# Free edge of the square Ising model: boundary magnetisation and edge heat capacity

## Statement

**Conventions.** A strip has $N$ rows of $M$ spins $\sigma=\pm1$ and weight $e^{-E/k_BT}$. The reduced coupling $K_1=J_1/k_BT>0$ acts along the rows and $K_2=J_2/k_BT>0$ between them. The outer rows are free edges, and $h_1\ge0$ is a field on one edge row, in units of $k_BT$. The limit $M\to\infty$ comes first, then $N\to\infty$, then $h_1\to0^+$ where needed. The dual coupling $\tilde K$ of $K$ obeys $\tanh\tilde K=e^{-2K}$, so that $\sinh2\tilde K=1/\sinh2K$ and $\cosh2\tilde K=\coth2K$. Further,

$$\delta=2(\tilde K_2-K_1),\qquad t=\frac{T-T_c}{T_c},\qquad z=\tanh h_1 .$$

The critical point is $\delta=0$, and $\delta>0$ above it. To first order $\delta=\tau t$ with $\tau=2(K_1+K_2\sinh2K_1)$ taken at $T_c$.

Let $s$ be the contribution of one edge to $\ln Z/M$, and $M_1=\partial s/\partial h_1$ the mean edge spin.

1. For $T<T_c$ the spontaneous edge magnetisation is
$$M_1=\left[\frac{\cosh2K_2-\coth2K_1}{\cosh2K_2-1}\right]^{1/2},$$
and it is zero for $T\ge T_c$. Near $T_c$, $M_1^2\simeq\tau|t|\coth K_2/\sinh2K_1$, hence $\beta_1=1/2$.
2. At $T_c$, $M_1\simeq-\dfrac{4\coth K_2}{\pi}\,h_1\ln h_1$ as $h_1\to0^+$.
3. At $h_1=0$ the leading singular part of $s$ is
$$s_{\rm sing}=-\frac{1}{4\pi\sinh2K_1}\left(\delta\ln|\delta|+\frac{\pi}{2}|\delta|\right),$$
and the heat capacity per edge spin is $C_e/k_B\simeq-\tau/(4\pi t\sinh2K_1)$: positive below $T_c$, negative above.

**Three integrals.** For $b,c,\Lambda>0$,

$$\text{(I)}\ \int_0^\infty\ln\left(1+\frac{b^2}{k^2}\right)dk=\pi b,\qquad \text{(II)}\ \int_0^\Lambda\ln\left(1+\frac bk\right)dk=-b\ln b+O(b),$$

$$\text{(III)}\ \frac{d}{d\delta}\int_0^\Lambda\ln\left(1+\frac{\delta}{\varepsilon}\right)dk=\int_0^\Lambda\left(\frac1\varepsilon-\frac{\delta}{\varepsilon^2}\right)dk\simeq\frac1c\left[\ln\frac{2c\Lambda}{|\delta|}-\frac\pi2\,{\rm sgn}\,\delta\right],$$

where $\varepsilon=\sqrt{\delta^2+c^2k^2}$.

## The strip of 50 rows

Take $K_1=K_2=K$. Then $\tau=4K_c$ and $C_e/k_B\simeq-K_c/(\pi t)$, with $K_c/\pi=$ 0.140. The table uses the full integral (2) below, not this leading term. $C_b$ is the bulk heat capacity per spin, and the strip value per column is $NC_b+2C_e$.

| $T/T_c$ | $C_b/k_B$ | $C_e/k_B$ per edge spin | strip, per column, in $k_B$ | share of both edges, % |
|---|---|---|---|---|
| 0.8 | 0.456 | 0.971 | 24.8 | 7.85 |
| 1.2 | 0.576 | −0.411 | 28.0 | −2.94 |

The edges raise the heat capacity at the lower temperature and reduce it at the higher one. At the lower temperature $M_1=$ 0.794.

## First derivation: transfer normal to the edge

**Two-by-two blocks.** Close the rows into rings of even $M$. A row contributes $\exp(K_1\sum\sigma^z_j\sigma^z_{j+1})$, and a layer of vertical bonds $(2\sinh2K_2)^{M/2}\exp(\tilde K_2\sum\sigma^x_j)$. A free edge is the sum over all row configurations, $2^{M/2}|0\rangle$, where every $\sigma^x_j=1$ in $|0\rangle$.

The Jordan–Wigner fermions have $\sigma^x_j=1-2c_j^\dagger c_j$ and $\sigma^z_j\sigma^z_{j+1}=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1})$. In the even sector, which contains $|0\rangle$, the momenta are $k=\pm\pi/M,\pm3\pi/M,\dots$. In the states reached from $|0\rangle$, each pair $(k,-k)$ is either empty or full. With a suitable phase of the full state, the two factors act on (empty, full) as

$$A=\exp[2K_1(-\cos k\,\tau_z+\sin k\,\tau_x)],\qquad B=\exp(2\tilde K_2\tau_z),$$

where $\tau_x,\tau_z$ are Pauli matrices. Therefore

$$Z=2^M(2\sinh2K_2)^{M(N-1)/2}\prod_{k>0}F_N(k),\qquad F_N=[(AB)^{N-1}A]_{00}.$$

**Closed form.** The symmetric matrix $B^{1/2}AB^{1/2}$ has determinant 1. It equals $\cosh\gamma+\sinh\gamma\,(n\tau_z+m\tau_x)$ with $n^2+m^2=1$, $\gamma\ge0$ and

$$\cosh\gamma=\cosh2K_1\cosh2\tilde K_2-\sinh2K_1\sinh2\tilde K_2\cos k,$$
$$n\sinh\gamma=\cosh2K_1\sinh2\tilde K_2-\sinh2K_1\cosh2\tilde K_2\cos k,\qquad m\sinh\gamma=\sinh2K_1\sin k .$$

Taking its $N$th power gives

$$F_N=\tanh K_2\,(\cosh N\gamma+n\sinh N\gamma).\tag{1}$$

Keep the growing exponential and let $M\to\infty$. The terms proportional to $N$ are the bulk part $N\left[\tfrac12\ln(2\sinh2K_2)+\frac1{2\pi}\int_0^\pi\gamma\,dk\right]$. The rest belongs to the two edges:

$$2s=-\ln\cosh K_2+\frac1{2\pi}\int_0^\pi\ln\frac{1+n}{2}\,dk.\tag{2}$$

The discarded part is $\frac1{2\pi}\int_0^\pi\ln\left[1+e^{-2N\gamma}\frac{1-n}{1+n}\right]dk$. Below $T_c$, with $\gamma_0=\gamma(0)$, small $k$ and (I) give $e^{-N\gamma_0}\sinh\gamma_0/\sinh2K_1$ to leading order. In the strip at $T/T_c=$ 0.8 this changes the heat capacity per column by 3.3 × 10⁻⁶ $k_B$.

**Edge singularity.** For small $k$ and $\delta$, $\gamma\simeq\sqrt{\delta^2+k^2\sinh^22K_1}$ and $n\simeq\delta/\gamma$. Apply (III) with $c=\sinh2K_1$ to (2) and integrate over $\delta$; this is statement 3 up to smooth terms. Its second derivative for $\delta\ne0$ is $-1/(4\pi\delta\sinh2K_1)$. Since $C_e/k_B=T^{-2}\,\partial^2s/\partial(1/T)^2$, the factor $\tau^2$ and $\delta=\tau t$ give the heat capacity.

**Field.** The field $h_1$ equals a bond $h_1$ to an extra row of aligned spins. That row is the limit of infinite row coupling, in which $A$ projects on $(\sin\frac k2,\cos\frac k2)$. The bond multiplies this by $\exp(2\tilde h_1\tau_z)$, and $e^{-4\tilde h_1}=z^2$. So the free-edge vector $(1,0)$ is replaced by $(1,z^2\cot\frac k2)$, with a factor $\cosh h_1$ per column. The dominant eigenvector of $AB$ has component ratio $r=m\coth K_2/(1+n)$, hence

$$s(h_1)-s(0)=\ln\cosh h_1+\frac1{2\pi}\int_0^\pi\ln\left[1+z^2r\cot\frac k2\right]dk.\tag{3}$$

*Below $T_c$*, $n\to-1$ as $k\to0$. Writing $r=\coth K_2\,(1-n)/m$ gives $r\cot\frac k2\simeq4\mu^2/k^2$, where

$$\mu^2=\frac{\coth K_2\,\sinh(2K_1-2\tilde K_2)}{\sinh2K_1}=\frac{\coth K_2}{\sinh2K_2}(\cosh2K_2-\coth2K_1).$$

By (I) the integral in (3) contributes $\mu z$ to first order. As $s$ is convex in $h_1$, its slope at $0^+$ is $M_1=\mu$. Since $\coth K_2/\sinh2K_2=1/(\cosh2K_2-1)$, this is statement 1. Putting $2K_1-2\tilde K_2=\tau|t|$ gives the law near $T_c$.

The spontaneous edge magnetisation $M_1$ is plotted against $T/T_c$ for equal couplings $K_1=K_2$, together with the square-root law near $T_c$. The two curves merge as $T_c$ is approached, while further below it the law lies too high: at $T/T_c=$ 0.8 it gives 0.923 instead of 0.794.

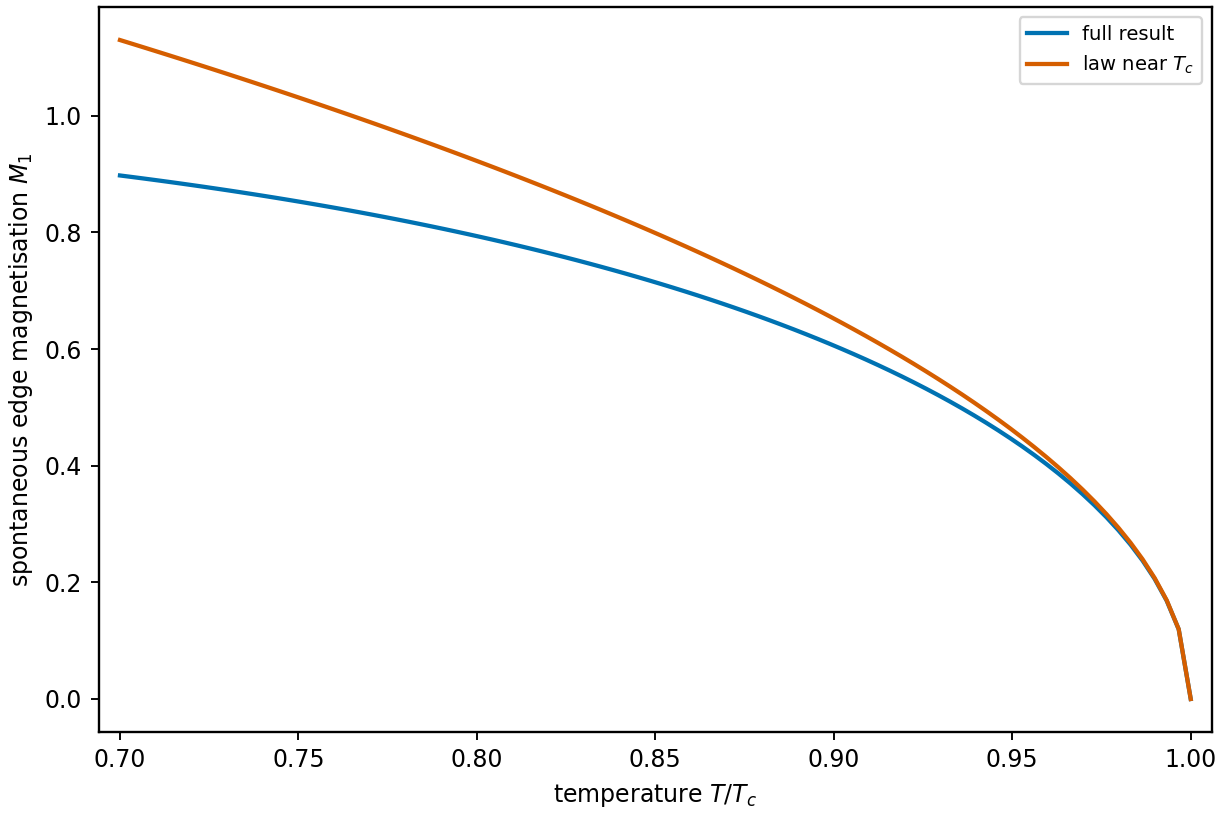

*Above $T_c$*, $r\cot\frac k2$ is bounded, (3) is of order $z^2$, and $M_1=0$.

*At $T_c$*, $r\to\coth K_2$ as $k\to0$. By (II) with $b=2z^2\coth K_2$, (3) becomes $-\frac2\pi\coth K_2\,h_1^2\ln h_1+O(h_1^2)$. Its derivative is statement 2, and it vanishes as $h_1\to0^+$.

## Second derivation: transfer along the edge

**One matrix for all modes.** Now let the column-to-column matrix act on sites $j=1,\dots,N$, with the edge at $j=1$:

$$W=(2\sinh2K_1)^{N/2}\,V_b^{1/2}V_aV_b^{1/2},\quad V_a=e^{\tilde K_1\sum\sigma^x_j},\quad V_b=e^{K_2\sum\sigma^z_j\sigma^z_{j+1}}.$$

Put $a_j=(\prod_{l<j}\sigma^x_l)\sigma^z_j$ and $b_j=(\prod_{l<j}\sigma^x_l)\sigma^y_j$. Then $\sigma^x_j=ia_jb_j$ and $\sigma^z_j\sigma^z_{j+1}=ib_ja_{j+1}$, so conjugation by $W$ is linear in these operators. The average of $Wa_jW^{-1}$ and $W^{-1}a_jW$ contains the $a$'s alone and defines a symmetric tridiagonal matrix $X$:

$$X_{11}=\coth2K_1,\quad X_{12}=-\frac{\sinh K_2}{\sinh2K_1},\quad X_{jj}=\coth2K_1\cosh2K_2,\quad X_{j,j+1}=-\frac{\sinh2K_2}{2\sinh2K_1}\quad(j\ge2).$$

Its eigenvalues are $\cosh\gamma_j$, and the largest eigenvalue of $W$ is $(2\sinh2K_1)^{N/2}e^{\frac12\sum\gamma_j}$.

**Magnetisation from a zero mode.** For $N\to\infty$ solve $Xx=x$. The first row gives $x_2=x_1\tanh\tilde K_1/\sinh K_2$, and the later rows are solved by $x_{j+1}=qx_j$ with $q=\tanh\tilde K_1/\tanh K_2$. This is normalisable when $q<1$, that is, for $T<T_c$. Then $\Gamma=\sum x_ja_j$ commutes with $W$ and joins two degenerate leading states.

Since $a_1=\sigma^z_1$, its component along $\Gamma$ is $x_1$, and its other components excite modes with $\gamma>0$. The correlation of two edge spins far apart therefore tends to $x_1^2=M_1^2$. With $\tanh\tilde K_1=e^{-2K_1}$, normalisation gives

$$M_1^2=\left[1+\frac{e^{-4K_1}}{\sinh^2K_2\,(1-q^2)}\right]^{-1}=1-\frac{\coth2K_1-1}{\cosh2K_2-1},$$

which is statement 1. For $T\ge T_c$ there is no such mode and the limit is zero.

**Edge term from a determinant.** The identity $\gamma=\frac1\pi\int_0^\pi\ln(2\cosh\gamma-2\cos k)\,dk$ turns the sum over modes into

$$\frac{\ln Z}{M}=\frac N2\ln(2\sinh2K_1)+\frac1{2\pi}\int_0^\pi\ln\det(2X-2\cos k)\,dk.$$

The field is a bond $h_1$ to a site 0 without a $\sigma^x$ term. It changes two entries: $X_{11}=\coth2K_1\cosh^2h_1+\sinh^2h_1$, and $X_{12}$ gains a factor $\cosh h_1$. Expand the determinant in its first row. The remaining uniform determinants of order $p$ are $(\sinh2K_2/\sinh2K_1)^p\sinh[(p+1)\gamma]/\sinh\gamma$, with

$$\cosh\gamma=\frac{\coth2K_1\cosh2K_2-\cos k}{\sinh2K_2/\sinh2K_1}.$$

For large $N$ the field-dependent factor is $2\cosh^2h_1\,[G+z^2(1+\cos k)]$, where

$$G=\coth2K_1-\cos k-\frac{\tanh K_2}{\sinh2K_1}e^{-\gamma}.$$

At $h_1=0$ the two edges give

$$2s=\frac12\ln\frac{\sinh2K_1}{\sinh2K_2}+\frac1{2\pi}\int_0^\pi\ln\frac{G}{\sinh\gamma}\,dk .$$

Near $T_c$ and $k=0$, expansion gives $G\simeq(\gamma+\delta)\tanh K_2/\sinh2K_1$ with $\gamma\simeq\sqrt{\delta^2+k^2\sinh^22K_1}$. The singular integrand is $\ln(1+\delta/\gamma)$, and (III) yields statement 3, with its two $\delta$-derivatives as the heat capacity.

At $T_c$ the same expansion is $G\simeq k\tanh K_2$. The field term is $\frac1{2\pi}\int\ln[1+2z^2\coth K_2/k]\,dk$, and (II) followed by $\partial/\partial h_1$ yields statement 2.

## What each route assumes

- **Both:** nearest-neighbour ferromagnetic couplings, uniform throughout the strip; a uniform edge field; and $M\to\infty$ before $N\to\infty$.
- **First route:** rows closed into rings, so that momentum along the edge labels independent blocks. $M_1$ is the slope of $s$ at $h_1\to0^+$, taken after both size limits.
- **Second route:** a single dominant exponential rate along the strip, so the closure of the rows does not enter. $M_1^2$ is identified with the limiting correlation of distant edge spins, and no field is needed for statement 1.